\section*{Appendix: Combination differences in a vibration--rotation band}

The molecule considered is an isolated diatomic in a $^1\Sigma^+$ electronic state, without static external fields and without hyperfine structure. Its nuclei, of reduced mass $\mu$, move in one Born--Oppenheimer potential $V(r)$ with a minimum at $r=r_e$. Energies are divided by $hc$ and thus expressed as wavenumbers.

A band is the set of electric-dipole lines joining two vibrational levels. A prime marks the upper level and a double prime the lower one, so that the fundamental band has $v'=1$ and $v''=0$. Each line is labelled by the rotational quantum number $J$ of its \emph{lower} state: $R(J)$ is the wavenumber of the line $J\to J+1$, and $P(J)$ that of the line $J\to J-1$.

\subsection*{Problem 1. Rotational constants of one vibrational level}

(a) Expand the energy of the level $(v,J)$ to second order in $u=J(J+1)$. (b) With $\xi=(r-r_e)/r_e$ and $B_e=\hbar/(4\pi c\mu r_e^2)$, write the potential as
\begin{equation}
V=hc\,\frac{\omega_e^2}{4B_e}\,\xi^2\,(1+a_1\xi+\dots),
\end{equation}
where $\omega_e$ is the harmonic wavenumber. Find how the coefficient of $u$ depends on $v$, to first order in $B_e/\omega_e$.

\paragraph{Solution.}
(a) Separating the angles with the spherical harmonics $Y_{JM}$ leaves the radial equation
\begin{equation}
\left[-\frac{\hbar^2}{2\mu}\frac{d^2}{dr^2}+V(r)+hc\,u\,b(r)\right]\chi=E\chi,
\qquad b(r)=\frac{\hbar}{4\pi c\mu r^2}.
\end{equation}
Let $|v\rangle$ be the normalised solutions for $u=0$, with energies $hcG_v$. The bound states of the radial equation are non-degenerate, so Rayleigh--Schr\"odinger perturbation theory in $u$ gives $E/hc=G_v+B_vu-D_vu^2+\dots$, with
\begin{equation}\label{eq:BD}
B_v=\langle v|b|v\rangle,\qquad
D_v=\sum_{w\ne v}\frac{|\langle w|b|v\rangle|^2}{G_w-G_v}.
\end{equation}
The sum includes an integral over any continuum. For $v=0$ every denominator is positive, so the centrifugal distortion constant $D_0$ is positive in this sign convention.

(b) The harmonic part of $V$ gives $\langle\xi^2\rangle=(2v+1)B_e/\omega_e$. The mean force vanishes in a stationary bound state, $\langle dV/d\xi\rangle=0$, which to the same order means $\langle\xi\rangle=-\tfrac32a_1\langle\xi^2\rangle$. Averaging $b=B_e(1-2\xi+3\xi^2-\dots)$ then gives $B_v=B_e[1+3(1+a_1)\langle\xi^2\rangle]$, or
\begin{equation}\label{eq:alpha}
B_v=B_e-\alpha_e\left(v+\tfrac12\right),\qquad
\alpha_e=-6(1+a_1)\frac{B_e^2}{\omega_e}.
\end{equation}
To this order the two levels of a band have different rotational constants unless $a_1=-1$, and $B_v$ falls with $v$ if $a_1<-1$.

From here on the rotational term values are taken to be
\begin{equation}\label{eq:F}
F(J)=BJ(J+1)-DJ^2(J+1)^2,
\end{equation}
with independent constants $B',D'$ for the upper level and $B'',D''$ for the lower one. The omission of higher powers of $u$ is a premise of every later formula that contains these constants. Their differences are written $\Delta B=B'-B''$ and $\Delta D=D'-D''$.

\subsection*{Problem 2. The lines of the band}

Show that the band consists of an R branch and a P branch, and write both as one polynomial in an integer index $m$.

\paragraph{Solution.}
In a $\Sigma$ state the dipole moment lies along the internuclear axis. For light polarised along the space-fixed $z$ axis, the transition moment is a radial integral, assumed not to vanish, times a matrix element of $\cos\theta$. The recurrence relation of the spherical harmonics is
\begin{equation}
\cos\theta\,Y_{JM}=A_{J+1,M}Y_{J+1,M}+A_{J,M}Y_{J-1,M},\qquad
A_{J,M}=\sqrt{\frac{J^2-M^2}{4J^2-1}}.
\end{equation}
By orthogonality, $J$ changes by $+1$ or $-1$. Summed over $M=-J,\dots,J$, the squared coefficients are $(J+1)/3$ for $J\to J+1$ and $J/3$ for $J\to J-1$. The R branch therefore starts at $J=0$ and the P branch at $J=1$. With the band origin $\nu_0=G_{v'}-G_{v''}$,
\begin{align}
R(J)&=\nu_0+F'(J+1)-F''(J), & J&\ge0,\label{eq:R}\\
P(J)&=\nu_0+F'(J-1)-F''(J), & J&\ge1.\label{eq:P}
\end{align}

As a polynomial, Eq.~\eqref{eq:F} obeys $F(-J-1)=F(J)$. The function $\nu(m)=\nu_0+F'(m)-F''(m-1)$ hence equals $R(J)$ at $m=J+1$ and $P(J)$ at $m=-J$. Inserting $F'(m)=B'(m^2+m)-D'(m^2+m)^2$ and $F''(m-1)=B''(m^2-m)-D''(m^2-m)^2$ gives
\begin{equation}\label{eq:m}
\begin{split}
\nu(m)={}&\nu_0+(B'+B'')\,m+(\Delta B-\Delta D)\,m^2\\
&-2(D'+D'')\,m^3-\Delta D\,m^4 .
\end{split}
\end{equation}
No line corresponds to $m=0$, so the origin is not itself a line of the band. The coefficient of each of the four powers of $m$ mixes constants of the two levels.

\subsection*{Problem 3. Separating the two levels}

(a) Find differences of two lines that depend on the term values of a single vibrational level. (b) Evaluate them with Eq.~\eqref{eq:F}. (c) What rotational constant results if such a difference is interpreted with $D=0$?

\paragraph{Solution.}
(a) The lines $R(J-1)$ and $P(J+1)$ both end on the upper state $J$:
\begin{align}
R(J-1)&=\nu_0+F'(J)-F''(J-1),\\
P(J+1)&=\nu_0+F'(J)-F''(J+1).
\end{align}
Subtraction removes $\nu_0$ and $F'(J)$. The lines $R(J)$ and $P(J)$ both start from the lower state $J$, so their difference is free of $\nu_0$ and $F''(J)$. With the notation $\Delta_2F(J)=F(J+1)-F(J-1)$, the two combination differences are
\begin{align}
R(J-1)-P(J+1)&=\Delta_2F''(J),\label{eq:d2l}\\
R(J)-P(J)&=\Delta_2F'(J).\label{eq:d2u}
\end{align}
The required lines exist for $J\ge1$. This step uses Eqs.~\eqref{eq:R} and \eqref{eq:P} and makes no assumption about the form of $F$. An arbitrary displacement of an upper state therefore leaves Eq.~\eqref{eq:d2l} unchanged, and two bands with a common lower level give the same $\Delta_2F''(J)$.

(b) Put $x=J+\tfrac12$, so that $J(J+1)=x^2-\tfrac14$. The values of $u$ for the states $J\pm1$ are
\begin{equation}
u_\pm=(x\pm1)^2-\tfrac14=x^2+\tfrac34\pm2x .
\end{equation}
It follows that $u_+-u_-=4x$ and $u_++u_-=2x^2+\tfrac32$, whose product is $u_+^2-u_-^2=8x^3+6x$. Thus $\Delta_2F=4Bx-D(8x^3+6x)$, and for $J\ge1$
\begin{align}
R(J-1)-P(J+1)&=(4B''-6D'')\left(J+\tfrac12\right)-8D''\left(J+\tfrac12\right)^3,\label{eq:low}\\
R(J)-P(J)&=(4B'-6D')\left(J+\tfrac12\right)-8D'\left(J+\tfrac12\right)^3.\label{eq:up}
\end{align}
For either level, $\Delta_2F/x$ is a linear function of $x^2$ with intercept $4B-6D$ and slope $-8D$. Two values of $J$ suffice to determine both constants of that level.

(c) With $D=0$ the difference would be $4Bx$. The apparent rotational constant is therefore
\begin{equation}\label{eq:app}
B_{\mathrm{app}}(J)=\frac{\Delta_2F(J)}{4x}=B-2D\,(J^2+J+1).
\end{equation}
For positive $D$ it lies below $B$, by $6D$ at $J=1$ and by an amount that grows with $J$.

\subsection*{Problem 4. The band origin}

The differences of Problem 3 do not contain $\nu_0$. Find a sum of two lines from which it follows, and locate the midpoint of $R(0)$ and $P(1)$ relative to the origin.

\paragraph{Solution.}
The lines $R(J-1)$ and $P(J)$ involve the same two rotational quantum numbers, with the roles of upper and lower level exchanged. Their sum is
\begin{equation}
R(J-1)+P(J)=2\nu_0+\left[F'(J)+F'(J-1)\right]-\left[F''(J)+F''(J-1)\right].
\end{equation}
Since $J(J+1)+(J-1)J=2J^2$ and $J^2(J+1)^2+(J-1)^2J^2=2J^2(J^2+1)$, each bracket has the form $2BJ^2-2DJ^2(J^2+1)$. For $J\ge1$ this gives the combination sum
\begin{equation}\label{eq:sum}
R(J-1)+P(J)=2\nu_0+2(B'-B'')J^2-2(D'-D'')J^2(J^2+1),
\end{equation}
which is also $\nu(J)+\nu(-J)$ from Eq.~\eqref{eq:m}. Once Eqs.~\eqref{eq:low} and \eqref{eq:up} have supplied $\Delta B$ and $\Delta D$, each pair of lines yields an estimate of the origin,
\begin{equation}\label{eq:origin}
\nu_0^{(J)}=\tfrac12\left[R(J-1)+P(J)\right]-\Delta B\,J^2+\Delta D\,J^2(J^2+1).
\end{equation}
At $J=1$, Eq.~\eqref{eq:sum} becomes
\begin{equation}\label{eq:mid}
\tfrac12\left[R(0)+P(1)\right]=\nu_0+\Delta B-2\Delta D,
\end{equation}
so the midpoint of the two innermost lines is displaced from the origin by $\Delta B-2\Delta D$.

\subsection*{Problem 5. The numbering of the lines}

Suppose that the line with true index $m+s$ is given the label $m$, where $s$ is a fixed integer. Does the linear dependence of $\Delta_2F/x$ on $x^2$ reveal the error? What feature of the band fixes the numbering?

\paragraph{Solution.}
The lower-level difference is formed from the lines labelled $m=J=x-\tfrac12$ and $m=-J-1=-x-\tfrac12$. Their true indices are $m_0\pm x$, with $m_0=s-\tfrac12$. Because $\nu(m)$ is of at most fourth degree, its Taylor series about $m_0$ terminates, and the even powers of $x$ cancel in the difference:
\begin{equation}
\nu(m_0+x)-\nu(m_0-x)=2x\left.\frac{d\nu}{dm}\right|_{m_0}+\frac{x^3}{3}\left.\frac{d^3\nu}{dm^3}\right|_{m_0}.
\end{equation}
This has the form of Eq.~\eqref{eq:low} for every $s$, so linearity does not reveal the error. For $s=1$ the two lines are in fact $R(J)$ and $P(J)$, and the upper-level constants would be mistaken for those of the lower level.

The missing line at $m=0$ fixes the numbering. The odd part of Eq.~\eqref{eq:m} gives
\begin{equation}
R(J-1)-P(J)=2(B'+B'')J-4(D'+D'')J^3 .
\end{equation}
Evaluating this at $J=1$ and $J=2$ and eliminating $B'+B''$ yields
\begin{equation}\label{eq:gap}
R(0)-P(1)=\left[R(1)-R(0)\right]+\left[P(1)-P(2)\right]+24(D'+D'').
\end{equation}
Apart from the last term, the central gap is as wide as its two neighbouring intervals together. The lines that bound it are $P(1)$ and $R(0)$.

\subsection*{Problem 6. Constants from many lines}

The differences $y_J=\Delta_2F(J)$ of one level are known for $J=1,\dots,N$, with $N\ge2$. Assume that the line positions carry independent errors of zero mean and common variance $\sigma^2$. Find the least-squares values of $B$ and $D$ and their standard deviations.

\paragraph{Solution.}
Within the set of differences for one level, no line occurs twice. The $y_J$ are therefore independent, each with variance $2\sigma^2$, and receive equal weights. With $p=4B-6D$ and $q=8D$, the quantity to be minimised is $\sum_J(y_J-px+qx^3)^2$. This is the straight-line fit of $y_J/x$ against $x^2$ with weights $x^2$. Define
\begin{equation}
S_k=\sum_{J=1}^Nx^k,\qquad T_k=\sum_{J=1}^Nx^ky_J,\qquad W=S_2S_6-S_4^2 .
\end{equation}
The Cauchy--Schwarz inequality gives $W>0$ for $N\ge2$. The normal equations $S_2p-S_4q=T_1$ and $S_4p-S_6q=T_3$ then have the solution
\begin{equation}\label{eq:fit}
p=\frac{S_6T_1-S_4T_3}{W},\quad q=\frac{S_4T_1-S_2T_3}{W},\quad
B=\frac p4+\frac{3q}{16},\quad D=\frac q8 .
\end{equation}
Independence implies $\mathrm{cov}(T_k,T_l)=2\sigma^2S_{k+l}$. Substitution gives $\mathrm{var}\,p=2\sigma^2S_6/W$, $\mathrm{var}\,q=2\sigma^2S_2/W$ and $\mathrm{cov}(p,q)=2\sigma^2S_4/W$, so that
\begin{equation}\label{eq:err}
\sigma_B^2=\frac{2\sigma^2}{W}\left(\frac{S_6}{16}+\frac{3S_4}{32}+\frac{9S_2}{256}\right),\qquad
\sigma_D^2=\frac{\sigma^2S_2}{32W}.
\end{equation}
These expressions do not contain the $y_J$ and apply to both levels. The two fits share lines, so their errors may be correlated; whatever the correlation, the standard deviations of $\Delta B$ and $\Delta D$ are at most $2\sigma_B$ and $2\sigma_D$.

\subsection*{Problem 7. The fundamental band of a model of HBr}

A model of the fundamental band of $^1$H$^{79}$Br has the assumed parameters $\nu_0=2560$~cm$^{-1}$, $B''=8.35$~cm$^{-1}$, $B'=8.12$~cm$^{-1}$, $D''=0.00035$~cm$^{-1}$ and $D'=0.00034$~cm$^{-1}$. The atomic masses are given as 1.007825~amu and 78.918338~amu. The R and P columns of Table~\ref{tab:lines} are made-up readings, obtained from Eqs.~\eqref{eq:F}, \eqref{eq:R} and \eqref{eq:P} and rounded to a step of $\delta=0.001$~cm$^{-1}$. All results below belong to this model.

From the readings, (a) confirm the numbering, (b) recover the four rotational constants with their standard deviations, (c) find the band origin, and (d) find the bond lengths.

\begin{table}[ht]
\centering
\caption{Readings of the model HBr band, their combination differences, and the origin estimates of Eq.~\eqref{eq:origin}, all in cm$^{-1}$.}
\label{tab:lines}
\begin{tabular}{cccrrc}
\hline
$J$ & $R(J)$ & $P(J)$ & $\Delta_2F''(J)$ & $\Delta_2F'(J)$ & $\nu_0^{(J)}$\\
\hline
0 & 2576.239 & -- & -- & -- & --\\
1 & 2592.009 & 2543.301 & 50.088 & 48.708 & 2560.0000\\
2 & 2607.304 & 2526.151 & 83.451 & 81.153 & 2559.9998\\
3 & 2622.114 & 2508.558 & 116.773 & 113.556 & 2560.0000\\
4 & 2636.434 & 2490.531 & 150.035 & 145.903 & 2559.9997\\
5 & 2650.255 & 2472.079 & 183.223 & 178.176 & 2559.9999\\
6 & 2663.571 & 2453.211 & 216.317 & 210.360 & 2559.9996\\
7 & 2676.375 & 2433.938 & 249.303 & 242.437 & 2560.0000\\
8 & 2688.660 & 2414.268 & 282.163 & 274.392 & 2560.0000\\
9 & -- & 2394.212 & -- & -- & --\\
\hline
\end{tabular}
\end{table}

\paragraph{Solution.}
(a) The interval between the lines labelled $P(1)$ and $R(0)$ is 32.938~cm$^{-1}$. Its neighbours are 17.150~cm$^{-1}$ on the P side and 15.770~cm$^{-1}$ on the R side, together 32.920~cm$^{-1}$. By Eq.~\eqref{eq:gap} this interval is the central gap, which confirms the labels.

(b) The fourth and fifth columns follow from Eqs.~\eqref{eq:d2l} and \eqref{eq:d2u}; their first entries are $R(0)-P(2)$ and $R(1)-P(1)$. For $N=8$ the sums are $S_2=242$, $S_4=11688.5$ and $S_6=668625.125$. The lower level has $T_1=8049.5675$~cm$^{-1}$ and $T_3=388499.389$~cm$^{-1}$, and the upper level has $T_1=7827.8715$~cm$^{-1}$ and $T_3=377799.773$~cm$^{-1}$. Equation~\eqref{eq:fit} gives
\begin{align}
B''&=8.35000\ \mathrm{cm}^{-1}, & 10^4D''&=3.4998\ \mathrm{cm}^{-1},\\
B'&=8.12001\ \mathrm{cm}^{-1}, & 10^4D'&=3.4012\ \mathrm{cm}^{-1}.
\end{align}

Treat the rounding errors as independent and uniformly distributed over one step, so that $\sigma^2=\delta^2/12$. Equation~\eqref{eq:err} then gives $10^5\sigma_B=1.7$~cm$^{-1}$ and $10^4\sigma_D=0.0016$~cm$^{-1}$. Each of the four recovered constants lies within two standard deviations of its assumed value. The difference $D''-D'$ is 31 times the bound $2\sigma_D$, so the readings distinguish the two distortion constants.

With distortion omitted, the lower-level differences would give $B_{\mathrm{app}}=8.3480$~cm$^{-1}$ at $J=1$ and $8.2989$~cm$^{-1}$ at $J=8$, the decrease described by Eq.~\eqref{eq:app}.

The readings fall on two nearly parallel straight lines, one for each vibrational level, when $B_{\mathrm{app}}=\Delta_2F/4x$ is plotted against $x^2$ for $J=1,\dots,8$. The lines are Eq.~\eqref{eq:app} with the recovered constants: each starts just below the horizontal mark at its own $B$ and has the slope $-2D$. At $J=8$ distortion has lowered the lower-level value by 0.051~cm$^{-1}$, compared with the separation $B''-B'=0.23$~cm$^{-1}$ of the two marks.

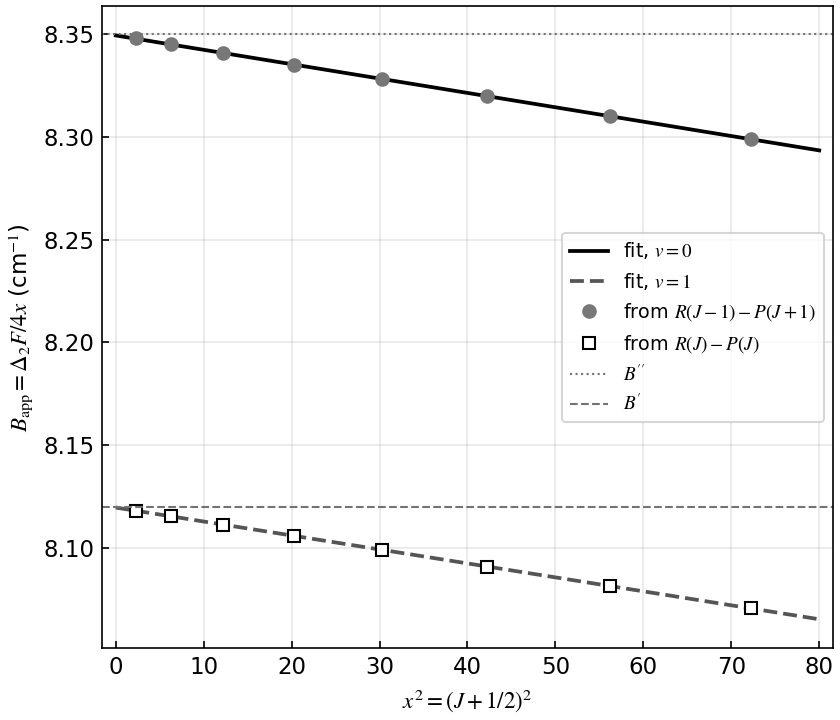

(c) The recovered constants give $\Delta B=-0.22999$~cm$^{-1}$ and $10^4\Delta D=-0.0986$~cm$^{-1}$. Inserted in Eq.~\eqref{eq:origin}, they produce the last column of the table, whose mean is
\begin{equation}
\nu_0=2559.9999\ \mathrm{cm}^{-1}.
\end{equation}
This differs from the assumed origin by less than $\delta/2$. The midpoint of $R(0)$ and $P(1)$ lies at 2559.770~cm$^{-1}$, which is 0.230~cm$^{-1}$ below the origin, in agreement with Eq.~\eqref{eq:mid}.

(d) The reduced mass is $\mu=m_{\mathrm H}m_{\mathrm{Br}}/(m_{\mathrm H}+m_{\mathrm{Br}})=0.995117$~amu. By Eq.~\eqref{eq:BD}, each rotational constant determines the effective bond length
\begin{equation}
r_v=\langle v|r^{-2}|v\rangle^{-1/2}=\sqrt{\frac{\hbar}{4\pi c\mu B_v}},
\end{equation}
so that $B''$ gives $r_0=1.4244$~\AA{} and $B'$ gives $r_1=1.4444$~\AA. Taking the first-order law \eqref{eq:alpha} for both levels,
\begin{equation}
\alpha_e=B''-B'=0.2300\ \mathrm{cm}^{-1},\qquad
B_e=\tfrac12(3B''-B')=8.4650\ \mathrm{cm}^{-1}.
\end{equation}
The positive $\alpha_e$ corresponds to $a_1<-1$, and $B_e$ gives the equilibrium bond length $r_e=1.4146$~\AA. In the model $r_e<r_0<r_1$, and excitation of the fundamental lengthens the effective bond by 1.4 per cent.